Dear colleague,

The stress in your crystallising silicon film has two competing rates. Transformation builds stress at a rate set by $k$, and flow removes it with a relaxation time $\tau$. For a film that starts free of stress, the peak magnitude is

$$\sigma_{\rm p}=M|e|\,r^{\,r/(1-r)},\qquad r=\frac{1}{k\tau},$$

and at $r=1$ the factor multiplying $M|e|$ is $\exp(-1)$, or 0.368. I derive this twice, first by adding up the stress left by each increment of transformation, then by following the film in a plane of two state variables without solving for its stress history.

## The film and the conventions

The film is amorphous at time $t=0$ and is held at 600 °C. Its transformed fraction is

$$X(t)=1-\exp(-kt).$$

The untransformed fraction is $u=1-X=\exp(-kt)$.

Tensile stress and elongation are positive. The number $e$ is the linear in-plane strain that a free film would acquire on full transformation. It is negative for a contraction. The film is bonded to a substrate so thick that I set the in-plane strain of the substrate to zero during the hold. The film surface is free, so the stress normal to the film vanishes, and the in-plane stress $\sigma$ is equal in all in-plane directions.

The biaxial modulus $M$ links this stress to the elastic in-plane strain, $\sigma=M\varepsilon_{\rm el}$. At fixed total strain and with no transformation under way, the stress decays as $\exp(-t/\tau)$. This defines $\tau$ as a relaxation time of the biaxial stress. If the flow is isotropic and Newtonian with shear viscosity $\eta$, the in-plane part of the deviatoric stress is $\sigma/3$, the in-plane flow rate is $\sigma/(6\eta)$, and therefore $\tau=6\eta/M$.

I take $M$, $k$ and $\tau$ as constants, with the same $M$ and $\tau$ in both phases, and I treat $\sigma$ as a film average. Two dimensionless variables shorten the algebra:

$$s=kt,\qquad y=\frac{\sigma}{-Me}.$$

For a contraction, $-Me$ is positive, so positive $y$ means tension. For an expansion, positive $y$ means compression. In both cases $|\sigma|=M|e|\,|y|$.

## First derivation: adding up what each increment leaves behind

**The stress history.** Between $t'$ and $t'+dt'$ the film transforms by $dX=k\exp(-kt')\,dt'$. The free film would change its in-plane strain by $e\,dX$. The substrate prevents this, so an elastic strain $-e\,dX$ appears, with stress $-Me\,dX$. At the later time $t$, the fraction $\exp[-(t-t')/\tau]$ of that stress remains.

The increments superpose:

$$\sigma(t)=-Me\int_0^t k\,e^{-kt'}\,e^{-(t-t')/\tau}\,dt'.$$

Here the upright use of the base is avoided by reading $e^{x}$ as $\exp(x)$; the symbol $e$ without an exponent is the misfit strain. In the dimensionless variables, with $s'=kt'$,

$$y(s)=\int_0^s \exp(-s')\exp[-r(s-s')]\,ds'
=\exp(-rs)\int_0^s\exp[-(1-r)s']\,ds'.$$

For $r\neq1$ the integral gives

$$y(s)=\frac{\exp(-rs)-\exp(-s)}{1-r}.$$

The integrand is positive, so $y>0$ for every $s>0$, and the largest $y$ gives the largest stress magnitude.

**The time of the peak.** Differentiation gives

$$\frac{dy}{ds}=\frac{\exp(-s)-r\exp(-rs)}{1-r}
=\exp(-rs)\,\frac{\exp[-(1-r)s]-r}{1-r}.$$

The last fraction equals 1 at $s=0$. Its derivative with respect to $s$ is $-\exp[-(1-r)s]$, which is negative for $r<1$ and for $r>1$. The fraction therefore falls steadily. It vanishes when $\exp[-(1-r)s]=r$, at

$$s_{\rm p}=\frac{\ln(1/r)}{1-r}=\frac{\ln r}{r-1}.$$

This time is positive on both sides of $r=1$. The stress magnitude rises before it and falls after it, so this is the one maximum.

**The height of the peak.** At $s_{\rm p}$ the two exponentials are

$$\exp(-rs_{\rm p})=r^{\,r/(1-r)},\qquad
\exp(-s_{\rm p})=r^{\,1/(1-r)}.$$

Since $1/(1-r)=1+r/(1-r)$, the second equals $r$ times the first. Their difference is $(1-r)\,r^{\,r/(1-r)}$, and division by $1-r$ leaves

$$y_{\rm p}=r^{\,r/(1-r)}.$$

**Equal rates.** For $r=1$ the integrand in the history is $\exp(-s)$, independent of $s'$. Hence $y=s\exp(-s)$ and $dy/ds=(1-s)\exp(-s)$. The peak lies at $s=1$, with $y_{\rm p}=\exp(-1)$. Multiplication by $M|e|$ completes the first derivation.

## Second derivation: following the ratio of present to pending stress

**The rate balance.** This route starts from the strain of the film at one instant. With $\varepsilon_{\rm v}$ for the in-plane strain due to flow, the bonded film obeys

$$\frac{\sigma}{M}+\varepsilon_{\rm v}+eX=0.$$

The Maxwell flow law is $d\varepsilon_{\rm v}/dt=\sigma/(M\tau)$, and first-order transformation means $dX/dt=ku$. Differentiating the strain balance and multiplying by $M$ gives

$$\frac{d\sigma}{dt}=-Mek\,u-\frac{\sigma}{\tau}.$$

Division by $-Mek$ gives the first of two dimensionless equations. The second restates the kinetics:

$$\frac{dy}{ds}=u-ry,\qquad \frac{du}{ds}=-u.$$

The film starts at $y=0$, $u=1$.

**One variable in place of two.** The stress that the untransformed remainder would add without relaxation has magnitude $M|e|u$. I call it the pending stress. The ratio of present to pending stress is $v=y/u$. By the quotient rule,

$$\frac{dv}{ds}=\frac{1}{u}\frac{dy}{ds}-\frac{y}{u^2}\frac{du}{ds}
=1-rv+v=1+(1-r)v.$$

This equation contains neither $u$ nor $y$ separately. The stress rate becomes

$$\frac{dy}{ds}=u\,(1-rv).$$

The stress magnitude therefore rises while $v<1/r$ and falls while $v>1/r$.

**There is one crossing.** The ratio starts at $v=0$. The expression $1+(1-r)v$ is linear in $v$, with the value 1 at $v=0$ and the value $1/r$ at $v=1/r$. It is positive throughout that interval, so $v$ reaches $1/r$ in a finite time. At $v=1/r$ it still points upwards, so $v$ cannot return below $1/r$. The crossing is the one maximum of $y$.

**The height of the peak.** Dividing the equation for $u$ by that for $v$ removes time:

$$\frac{du}{u}=-\frac{dv}{1+(1-r)v}.$$

I integrate from the start to the crossing. For $r\neq1$,

$$\ln u_{\rm p}=-\int_0^{1/r}\frac{dv}{1+(1-r)v}
=-\frac{1}{1-r}\ln\!\left(1+\frac{1-r}{r}\right)
=\frac{\ln r}{1-r}.$$

Thus $u_{\rm p}=r^{\,1/(1-r)}$. At the crossing $y_{\rm p}=u_{\rm p}/r$, and so

$$y_{\rm p}=r^{\,1/(1-r)-1}=r^{\,r/(1-r)}.$$

For $r=1$ the integrand is 1 and the upper limit is 1. Then $\ln u_{\rm p}=-1$ and $y_{\rm p}=u_{\rm p}=\exp(-1)$. Multiplication by $M|e|$ gives the same peak stress as before.

## What each route assumes

Both routes share the premises stated for the film: in-plane strain fixed by the substrate, small strains that add, one constant $M$ and one constant $\tau$ for both phases, first-order kinetics with constant $k$, and zero stress at the start. They use these premises in different ways.

**The first route assumes superposition.** The stress left by one increment must not depend on the other increments, and its surviving fraction must depend on the elapsed time $t-t'$. With a general surviving fraction $\phi(t-t')$ and a general history $X(t')$, the same reasoning gives

$$\sigma(t)=-Me\int_0^t\phi(t-t')\,\frac{dX}{dt'}\,dt'.$$

The Maxwell form and the first-order kinetics enter when this integral is evaluated. They turn it into a difference of two exponentials, from which the closed form of the peak follows.

**The second route assumes a rate law without memory.** The present values of $\sigma$ and $u$ must fix the present stress rate. The reduction to a single equation for $v$ also needs flow proportional to stress. To see this, replace the term $ry$ by $ry^n$, with $r$ now a dimensionless flow coefficient. The ratio then obeys

$$\frac{dv}{ds}=1+v-r\,v^n u^{\,n-1}.$$

For $n=1$ the fraction $u$ drops out. For any other positive $n$ it remains, and the integral over $v$ alone is lost. The condition at a peak becomes $ry_{\rm p}^n=u_{\rm p}$.

**The starting stress can be released.** Suppose the film enters the hold with $y=v_0$, where $0\le v_0<1/r$. This is a stress of magnitude $v_0M|e|$ with the same sign as the transformation stress. The second route changes in the lower limit of its integral, from 0 to $v_0$. For $r\neq1$ the result is

$$\sigma_{\rm p}=M|e|\,r^{\,r/(1-r)}\,\bigl[1+(1-r)v_0\bigr]^{1/(1-r)}.$$

Setting $v_0=0$ recovers the original peak.

## How the peak depends on the two rates

Write $f(r)=r^{\,r/(1-r)}$. Its logarithm has the slope

$$\frac{d\ln f}{dr}=\frac{\ln r+1-r}{(1-r)^2}.$$

Since $\ln r<r-1$ for positive $r\neq1$, this slope is negative. As $f$ is continuous at $r=1$, faster relaxation at fixed $k$ lowers the peak for all $r$.

The two ends follow from the logarithms. As $r\to0$, $\ln f=r\ln r/(1-r)\to0$, and the peak tends to $M|e|$. As $r\to\infty$, $\ln(rf)=\ln r/(1-r)\to0$, and the peak approaches $M|e|k\tau$ in the sense that their ratio tends to 1.

The full peak factor $f(r)$ is set against its two limits, 1 for slow relaxation and $1/r$ for fast relaxation, each drawn on its own side of $r=1$, for a film that starts free of stress. The full result stays below the limits and, as a ratio, falls furthest short where they meet: at $r=1$ the peak is only 0.368 of $M|e|$.

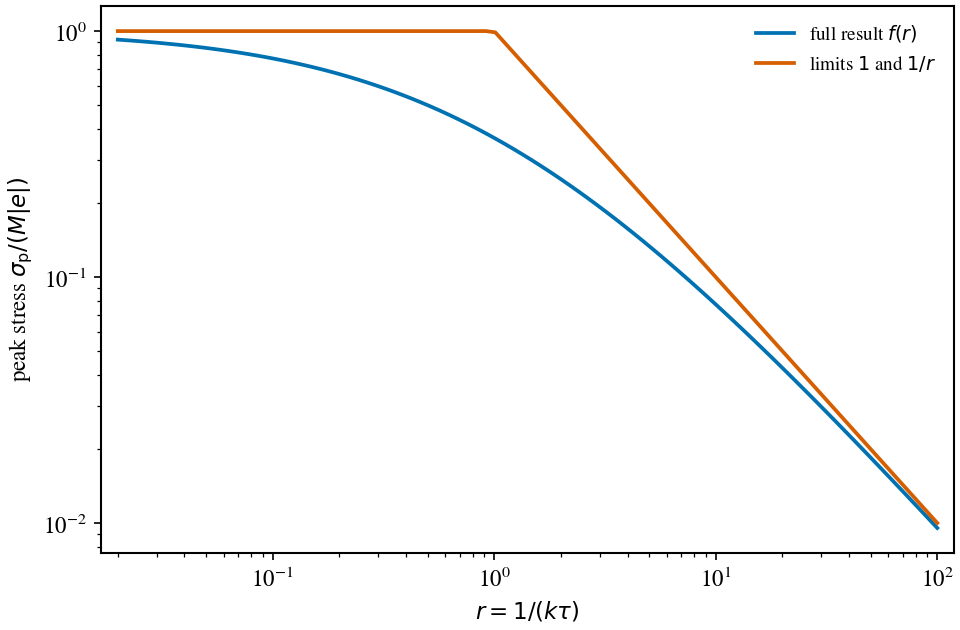

The formulas for $f$, $s_{\rm p}$ and $X_{\rm p}=1-rf$ give these values:

| $r=1/(k\tau)$ | $\sigma_{\rm p}/(M\lvert e\rvert)$ | $kt_{\rm p}$ | Transformed fraction at peak |
|---|---|---|---|
| 1/10 | 0.774 | 2.56 | 0.923 |
| 1/4 | 0.630 | 1.85 | 0.843 |
| 1 | 0.368 | 1 | 0.632 |
| 4 | 0.157 | 0.462 | 0.370 |
| 10 | 0.0774 | 0.256 | 0.226 |

## Numbers for a model silicon film

**The modulus.** I assign to the whole film, at every stage, the biaxial modulus of crystalline silicon with a (001) plane parallel to the surface. An equal in-plane strain $\varepsilon$ and zero normal stress require a normal strain $-2C_{12}\varepsilon/C_{11}$. The in-plane stress is then $M\varepsilon$, with

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated) give $M$ = 180 GPa. Using this value at 600 °C and for the amorphous part is an assumption of the model.

**The peak.** I further assume a contraction $|e|$ of 0.6 %, a transformation time $1/k$ of 10000 s and a relaxation time $\tau$ of 40000 s. These give:

- $r$ = 0.250, and a peak factor of 0.630;
- a stress without relaxation, $M|e|$, of 1.08 GPa;
- a tensile peak of 0.681 GPa;
- a peak time of 1.85 × 10⁴ s, with a transformed fraction of 0.843.

If the film instead starts with an assumed tensile stress of 0.2 GPa, the peak is 0.810 GPa. The increase is smaller than the starting stress.

**Reading a measured trace.** The peak time supplies $r$ without knowledge of $M$ or $e$, because

$$\frac{d}{dr}\left(\frac{\ln r}{r-1}\right)=\frac{1-1/r-\ln r}{(r-1)^2}<0\qquad(r\neq1).$$

The sign follows from $\ln(1/r)<1/r-1$. Each value of $kt_{\rm p}$ therefore belongs to one $r$. The peak height then supplies $M|e|=\sigma_{\rm p}/f(r)$.

Take an illustrative trace that starts at zero stress and peaks at 15000 s with 0.6 GPa in tension, and keep the assumed $1/k$ of 10000 s. Solving $kt_{\rm p}=\ln r/(r-1)$ gives $r$ = 0.417, hence $\tau$ = 2.40 × 10⁴ s. The height gives $M|e|$ = 1.12 GPa. With the model's modulus, the contraction is 0.622 %. Thus, once $k$ is known, the position of the peak gives the relaxation time, and its height gives the misfit stress before relaxation.